# Parallel upper critical field of a Lawrence–Doniach stack

## Premises and conventions

SI units are used. Pairs have charge $-2e$, the flux quantum is $\Phi_0=\pi\hbar/e$, and an applied field $H$ is quoted as $B=\mu_0H$, so that $B_{c2}=\mu_0H_{c2}$.

**1. Geometry.** The superconductor is an infinite stack of identical, unbounded layers of zero thickness at $z=ns$, with $n$ an integer and $s$ the period. Layer $n$ carries the order parameter $\psi_n(x,y)$. The applied field is uniform and points along $y$, parallel to the layers.

**2. Free energy.** The stack is treated in mean-field theory with the Lawrence–Doniach functional

$$
G=s\sum_n\int dx\,dy\left[\alpha|\psi_n|^2+\frac{\beta}{2}|\psi_n|^4+\frac{\hbar^2}{2m_{ab}}|\mathbf D\psi_n|^2+\frac{\hbar^2}{2m_cs^2}\left|\psi_{n+1}\mathrm e^{i\chi_n}-\psi_n\right|^2\right]+\int d^3r\,\frac{(\nabla\times\mathbf A-\mu_0\mathbf H)^2}{2\mu_0}. \tag{1}
$$

The in-plane covariant gradient and the phase that makes the Josephson term gauge invariant are

$$
\mathbf D=\nabla_\parallel+\frac{2\pi i}{\Phi_0}\mathbf A_\parallel,\qquad \chi_n=\frac{2\pi}{\Phi_0}\int_{ns}^{(n+1)s}A_z\,dz .
$$

The field acts on the pairs through the vector potential alone: the functional has no coupling to spin.

**3. Temperature dependence.** The temperature lies below the zero-field transition temperature $T_c$, with $T_c-T\ll T_c$. The coefficient $\alpha$ is negative and proportional to $T_c-T$, while $\beta$, $m_{ab}$ and $m_c$ are positive constants. The coherence lengths and the anisotropy are

$$
\xi_{ab}^2=\frac{\hbar^2}{2m_{ab}|\alpha|}=\frac{\xi_{ab0}^2}{1-T/T_c},\qquad \xi_c^2=\frac{\hbar^2}{2m_c|\alpha|}=\frac{\xi_{c0}^2}{1-T/T_c},\qquad \gamma=\frac{\xi_{ab}}{\xi_c}=\sqrt{\frac{m_c}{m_{ab}}}.
$$

The coupling is taken weak enough that $2\xi_{c0}^2\ll s^2$.

**4. Definition of the critical field.** $B_{c2}$ is the field below which the normal state, $\psi_n=0$, is unstable against an infinitesimal order parameter.

## Statement

Define a field scale, a reduced field and a temperature $T^*$ by

$$
B_0=\frac{\Phi_0}{2\pi\gamma s^2},\qquad b=\frac{B}{B_0},\qquad T^*=T_c\left(1-\frac{2\xi_{c0}^2}{s^2}\right). \tag{2}
$$

Thus $\xi_c(T^*)=s/\sqrt2$, and by premise 3 the whole interval from $T^*$ to $T_c$ lies within the range of the functional.

**(a) Mathieu equation.** The linearized equation for the order parameter is a Mathieu equation. The critical field is the solution $b=B_{c2}/B_0$ of

$$
\varepsilon(b)=\frac{s^2}{\xi_c^2(T)},\qquad \varepsilon(b)=2+\frac{b^2}{4}\,a_0\!\left(\frac{4}{b^2}\right), \tag{3}
$$

where $a_0(Q)$ is the lowest characteristic value of $f''+(a-2Q\cos2v)f=0$. Equation (3) has one solution for each $T$ between $T^*$ and $T_c$. For $T\le T^*$ it has none, and the normal state is unstable in every parallel field.

**(b) Low field.** For $\xi_c\gg s$,

$$
B_{c2}=\frac{\Phi_0}{2\pi\xi_{ab}\xi_c}\left[1+\frac{s^2}{16\xi_c^2}+O\!\left(\frac{s^4}{\xi_c^4}\right)\right]. \tag{4}
$$

The leading term is the critical field of anisotropic Ginzburg–Landau theory and is linear in $T_c-T$.

**(c) High field.** Let

$$
\eta=1-\frac{s^2}{2\xi_c^2}=\frac{T-T^*}{T_c-T^*}. \tag{5}
$$

For $0<\eta\ll1$,

$$
B_{c2}=\frac{\Phi_0}{2\pi\gamma s^2}\left(1-\frac{s^2}{2\xi_c^2}\right)^{-1/2}\left[1-\frac78\eta^2+O(\eta^4)\right]. \tag{6}
$$

The critical field therefore grows as $(T-T^*)^{-1/2}$ when $T$ falls to $T^*$. This is the Klemm–Luther–Beasley divergence.

## Proof

### Step 1. The quadratic form

In the normal state the field is uniform. Choose the gauge $\mathbf A=-Bx\,\hat{\mathbf z}$, whose curl is $B\hat{\mathbf y}$. Then $\mathbf A_\parallel=0$ and

$$
\chi_n=-qx,\qquad q=\frac{2\pi Bs}{\Phi_0}=\frac{b}{\gamma s}.
$$

Stability is decided by the terms of (1) that are of second order in the departure from this state. A change $\mathbf A_1$ of the vector potential adds a non-negative second-order term to the magnetic energy. Its coupling to the order parameter begins with terms of order $A_1|\psi|^2$, which are of third order. The change $\mathbf A_1$ and the quartic term can thus both be dropped, which leaves

$$
G_2=s|\alpha|\sum_n\int dx\,dy\left[\xi_{ab}^2|\nabla_\parallel\psi_n|^2+\frac{\xi_c^2}{s^2}\left|\psi_{n+1}\mathrm e^{-iqx}-\psi_n\right|^2-|\psi_n|^2\right]. \tag{7}
$$

Integrate the gradient term by parts and collect the two Josephson terms that contain $\psi_n^*$. The result is $G_2=s|\alpha|\sum_n\int\psi_n^*\,[(L-1)\psi]_n\,dx\,dy$, with the Hermitian operator

$$
(L\psi)_n=-\xi_{ab}^2\nabla_\parallel^2\psi_n+\frac{\xi_c^2}{s^2}\left(2\psi_n-\mathrm e^{-iqx}\psi_{n+1}-\mathrm e^{iqx}\psi_{n-1}\right). \tag{8}
$$

The linearized Lawrence–Doniach equation is $L\psi=\psi$. The normal state is stable if the bottom of the spectrum of $L$ lies above 1 and unstable if it lies below 1.

### Step 2. Reduction to one dimension

The operator $L$ commutes with translations along $y$ and with the shift $n\to n+1$. Its eigenfunctions can therefore be taken as

$$
\psi_n=f\,\mathrm e^{ipy}\,\mathrm e^{i\kappa n},
$$

with $f$ a function of $x$, $p$ real and $-\pi<\kappa\le\pi$. The bracket in (8) becomes $2[1-\cos(qx-\kappa)]\psi_n$. Introduce $u=qx-\kappa$ and use $\xi_{ab}^2q^2=b^2\xi_c^2/s^2$. On $f$ the operator then acts as

$$
L=\xi_{ab}^2p^2+\frac{\xi_c^2}{s^2}M,\qquad M=-b^2\frac{d^2}{du^2}+2(1-\cos u). \tag{9}
$$

For $B>0$ the phase $\kappa$ shifts the origin of $x$ and leaves the spectrum unchanged. The term in $p$ is non-negative, so the bottom of the spectrum has $p=0$. Let $\varepsilon(b)$ denote the bottom of the spectrum of $M$ on the whole line. The normal state is unstable for $\varepsilon(b)<s^2/\xi_c^2$ and stable for $\varepsilon(b)>s^2/\xi_c^2$, which gives the first equation of (3).

In $Mf=\varepsilon f$ put $u=2v+\pi$, so that $\cos u=-\cos2v$ and $d^2/du^2=\tfrac14\,d^2/dv^2$. Multiplication by $-4/b^2$ gives

$$
\frac{d^2f}{dv^2}+\left[\frac{4(\varepsilon-2)}{b^2}-\frac{8}{b^2}\cos2v\right]f=0. \tag{10}
$$

This is Mathieu's equation with $a=4(\varepsilon-2)/b^2$ and $Q=4/b^2$.

### Step 3. The lowest solution is periodic

Consider $M$ on functions of period $2\pi$ in $u$. By Sturm–Liouville theory its lowest eigenvalue $\varepsilon_0$ is simple, and the eigenfunction $f_0$ can be chosen positive. Since the potential is even and the eigenvalue is simple, $f_0$ is even. It has period $\pi$ in $v$, so it belongs to the characteristic value $a_0$.

Any smooth function that vanishes outside a finite interval can be written as $f=f_0g$. The equation for $f_0$ gives $2(1-\cos u)-\varepsilon_0=b^2f_0''/f_0$, and hence

$$
b^2|f'|^2+\left[2(1-\cos u)-\varepsilon_0\right]|f|^2=b^2f_0^2|g'|^2+b^2\left(f_0f_0'|g|^2\right)'.
$$

The last term integrates to zero, so

$$
\int f^*(M-\varepsilon_0)f\,du=b^2\int f_0^2\,|g'|^2\,du\ \ge 0 .
$$

No part of the spectrum lies below $\varepsilon_0$. If $g$ is a smooth envelope of width $\ell$, the right side divided by $\int|f|^2du$ falls as $\ell^{-2}$, so $\varepsilon_0$ is approached arbitrarily closely. Therefore $\varepsilon=\varepsilon_0$. Solving $a_0=4(\varepsilon-2)/b^2$ for $\varepsilon$ gives the second equation of (3).

### Step 4. Existence and uniqueness of the critical field

**Monotonicity.** A simple eigenvalue depends smoothly on $b>0$, and the Hellmann–Feynman theorem, with integrals over one period, gives

$$
\frac{d\varepsilon}{db}=2b\,\frac{\int f_0'^2\,du}{\int f_0^2\,du}>0 .
$$

The inequality is strict because a constant is not an eigenfunction of $M$.

**Small $b$.** Both terms of $M$ are non-negative, so $\varepsilon\ge0$. The Gaussian $\exp(-u^2/2b)$ is the ground state of $-b^2d^2/du^2+u^2$, with eigenvalue $b$. Since $2(1-\cos u)<u^2$ for $u\ne0$, the variational principle with this trial function gives $\varepsilon<b$. Hence $\varepsilon\to0$ as $b\to0$.

**Large $b$.** A constant trial function has the expectation value 2 and is not an eigenfunction. Therefore

$$
\delta\equiv2-\varepsilon>0 .
$$

Expand $f_0=\sum_lc_l\,\mathrm e^{ilu}$ with $c_0=1$. Because $f_0$ is real and even, the coefficients are real and $c_{-l}=c_l$. Because it is positive, $|c_l|\le c_0=1$. Equating Fourier coefficients in $Mf_0=\varepsilon f_0$ gives

$$
(l^2b^2+\delta)\,c_l=c_{l-1}+c_{l+1}. \tag{11}
$$

For $l\ge1$ this implies $|c_l|\le(|c_{l-1}|+|c_{l+1}|)/b^2$. One application bounds every coefficient with $l\ge1$ by $2/b^2$. A second bounds every coefficient with $l\ge2$ by $(2/b^2)^2$, and by induction

$$
|c_l|\le(2/b^2)^l . \tag{12}
$$

Equation (11) at $l=0$ reads $\delta=2c_1$. Thus $0<\delta\le4/b^2$, and $\varepsilon\to2$ from below as $b\to\infty$.

**Conclusion.** The function $\varepsilon(b)$ rises continuously from 0 to 2 and does not reach 2. By premise 3 and the definition of $T^*$,

$$
\frac{s^2}{\xi_c^2}=\frac{s^2}{\xi_{c0}^2}\left(1-\frac{T}{T_c}\right)=2\,\frac{T_c-T}{T_c-T^*}, \tag{13}
$$

which also proves the second equality in (5). For $T^*<T<T_c$ the right side lies between 0 and 2, so (3) has one solution, with instability below that field and stability above it. For $T\le T^*$ the right side is at least 2 and exceeds $\varepsilon(b)$ in every field. This proves (a).

The bound $\varepsilon<b$ has a further consequence. At the transition it reads $B_{c2}>B_0s^2/\xi_c^2=\Phi_0/(2\pi\xi_{ab}\xi_c)$, so the anisotropic Ginzburg–Landau value is a lower bound throughout the interval.

### Step 5. The low-field limit

For $\xi_c\gg s$, equation (3) requires $\varepsilon\ll1$ and hence $b\ll1$. The potential has one non-degenerate minimum per period, at $u=0$, and $b$ multiplies the derivative. The lowest periodic eigenvalue then has the asymptotic expansion given by perturbation theory about the harmonic well. With $u=\sqrt b\,w$ and $2(1-\cos u)=u^2-u^4/12+O(u^6)$,

$$
M=b\left(-\frac{d^2}{dw^2}+w^2\right)-\frac{b^2}{12}w^4+O(b^3).
$$

The oscillator in the bracket has the ground state $\exp(-w^2/2)$ with eigenvalue 1. In that state

$$
\langle w^4\rangle=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}w^4\,\mathrm e^{-w^2}dw=\frac34 .
$$

First-order perturbation theory gives

$$
\varepsilon=b-\frac{b^2}{16}+O(b^3),\qquad\text{so that}\qquad b=\varepsilon\left[1+\frac{\varepsilon}{16}+O(\varepsilon^2)\right].
$$

Setting $\varepsilon=s^2/\xi_c^2$ and multiplying by $B_0$ gives (4), because $\gamma\xi_c^2=\xi_{ab}\xi_c$. This proves (b). By (13), the slope at $T_c$ is

$$
-\left.\frac{dB_{c2}}{dT}\right|_{T_c}=\frac{2B_0}{T_c-T^*}=\frac{\Phi_0}{2\pi\xi_{ab0}\xi_{c0}T_c}. \tag{14}
$$

### Step 6. The high-field limit

For $b\gg1$, write out (11) for $l=0,1,2$:

$$
\delta=2c_1,\qquad c_1=\frac{1+c_2}{b^2+\delta},\qquad c_2=\frac{c_1+c_3}{4b^2+\delta}.
$$

By (12), $\delta=O(b^{-2})$, $c_2=O(b^{-4})$ and $c_3=O(b^{-6})$. The second equation then gives $c_1=b^{-2}+O(b^{-6})$, the first gives $\delta=2b^{-2}+O(b^{-6})$, and the third gives $c_2=\tfrac14b^{-4}+O(b^{-8})$. Inserting these values into the first two equations once more,

$$
\delta=\frac{2}{b^2}\,\frac{1+\frac14b^{-4}+O(b^{-8})}{1+2b^{-4}+O(b^{-8})}=\frac{2}{b^2}-\frac{7}{2b^6}+O(b^{-10}).
$$

At the transition $\delta=2-s^2/\xi_c^2=2\eta$, so

$$
\eta=\frac{1}{b^2}\left[1-\frac{7}{4b^4}+O(b^{-8})\right].
$$

Inversion gives $b^{-2}=\eta\,[1+\tfrac74\eta^2+O(\eta^4)]$, and the power $-\tfrac12$ of this is

$$
b=\eta^{-1/2}\left[1-\frac78\eta^2+O(\eta^4)\right].
$$

Multiplication by $B_0$ gives (6) and proves (c). In terms of temperature the leading term is

$$
B_{c2}\simeq B_0\sqrt{\frac{T_c-T^*}{T-T^*}}. \tag{15}
$$

### Step 7. Origin of the divergence

Take an order parameter that is nonzero on the single layer $n=0$. Each of the two adjacent Josephson terms in (7) reduces to $(\xi_c^2/s^2)|\psi_0|^2$, and

$$
G_2=s|\alpha|\int dx\,dy\left[\xi_{ab}^2|\nabla_\parallel\psi_0|^2+\left(\frac{2\xi_c^2}{s^2}-1\right)|\psi_0|^2\right].
$$

The field has dropped out, because under premises 1 and 2 it enters through the phase between different layers. The gradient term can be made as small as desired relative to the second term by spreading $\psi_0$ over a wide area. For $\xi_c<s/\sqrt2$ the second term is negative, and the normal state is unstable whatever the field. Thus $T^*$ is the temperature below which the condensation energy of one layer outweighs the cost of its coupling to two normal neighbours.

## Numerical illustration

Take a model stack for a layered cuprate such as Bi₂Sr₂CaCu₂O₈, with the assumed parameters $T_c$ = 90 K, $s$ = 1.5 nm, $\xi_{ab0}$ = 2 nm and $\gamma$ = 150. The results below are those of this model and are not data on the compound.

The transverse length is $\xi_{c0}=\xi_{ab0}/\gamma$ = 0.0133 nm. Equation (2) gives $1-T^*/T_c$ = 1.58 × 10⁻⁴, so the weak-coupling condition of premise 3 is met. The divergence lies at $T^*$ = 89.986 K, which is 14.2 mK below $T_c$. The field scale is $B_0$ = 0.975 T, and the slope (14) has the magnitude 137 T/K.

By (11), $\varepsilon(b)$ is the lowest eigenvalue of the tridiagonal matrix with diagonal entries $l^2b^2+2$ and neighbouring entries $-1$. The table uses this matrix with $|l|\le20$; a cut at $|l|\le15$ gives the same printed figures. For each $b$ the transition temperature follows from $T-T^*=(T_c-T^*)(1-\varepsilon/2)$. The last two columns compare the leading terms of (4) and (6) at that temperature, $B_{\rm low}=B_0\varepsilon$ and $B_{\rm high}=B_0\eta^{-1/2}$, with the computed field.

| $b$ | $B_{c2}$ (T) | $\varepsilon=s^2/\xi_c^2$ | $T-T^*$ (mK) | $B_{\rm low}/B_{c2}$ | $B_{\rm high}/B_{c2}$ |
|---|---|---|---|---|---|
| 0.25 | 0.244 | 0.246 | 12.5 | 0.984 | 4.2713 |
| 0.5 | 0.488 | 0.484 | 10.8 | 0.968 | 2.2971 |
| 1 | 0.975 | 0.930 | 7.61 | 0.930 | 1.3671 |
| 2 | 1.95 | 1.545 | 3.24 | 0.772 | 1.0481 |
| 4 | 3.90 | 1.876 | 0.883 | 0.469 | 1.0034 |
| 8 | 7.80 | 1.969 | 0.222 | 0.246 | 1.0002 |

The Ginzburg–Landau value lies below $B_{c2}$ in every row, as Step 4 requires, and falls short by 1.6 percent in the first row. At $b$ = 4 the leading high-field term is too large by 0.34 percent, in agreement with the correction $\tfrac78\eta^2$ = 0.34 percent from (6). In this model the whole passage from the linear law to the inverse-square-root divergence takes place within 14.2 mK of $T_c$.

Where between $T_c$ and $T^*$ does the linear law give way to the divergence? The plot shows the solution of (3) and the rows of the table together with the leading terms of (4) and (6), in the variables $B_{c2}/B_0$ and $\eta$, in which the curves do not depend on the parameters of the stack. The critical field follows the Ginzburg–Landau line near $T_c$ ($\eta=1$), bends upward on cooling, and passes over to the high-field law mainly between $\eta$ = 0.54 and $\eta$ = 0.23, where it rises from $B_0$ to $2B_0$.

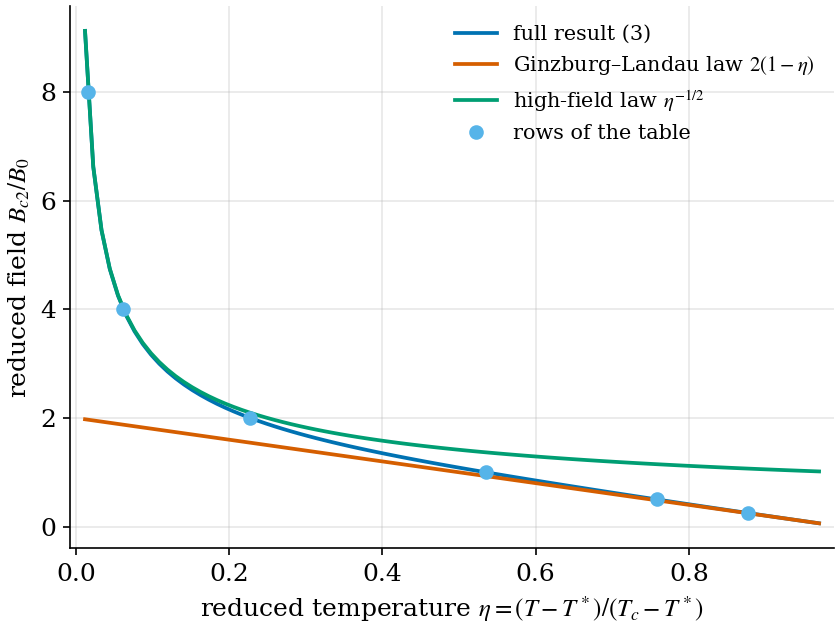

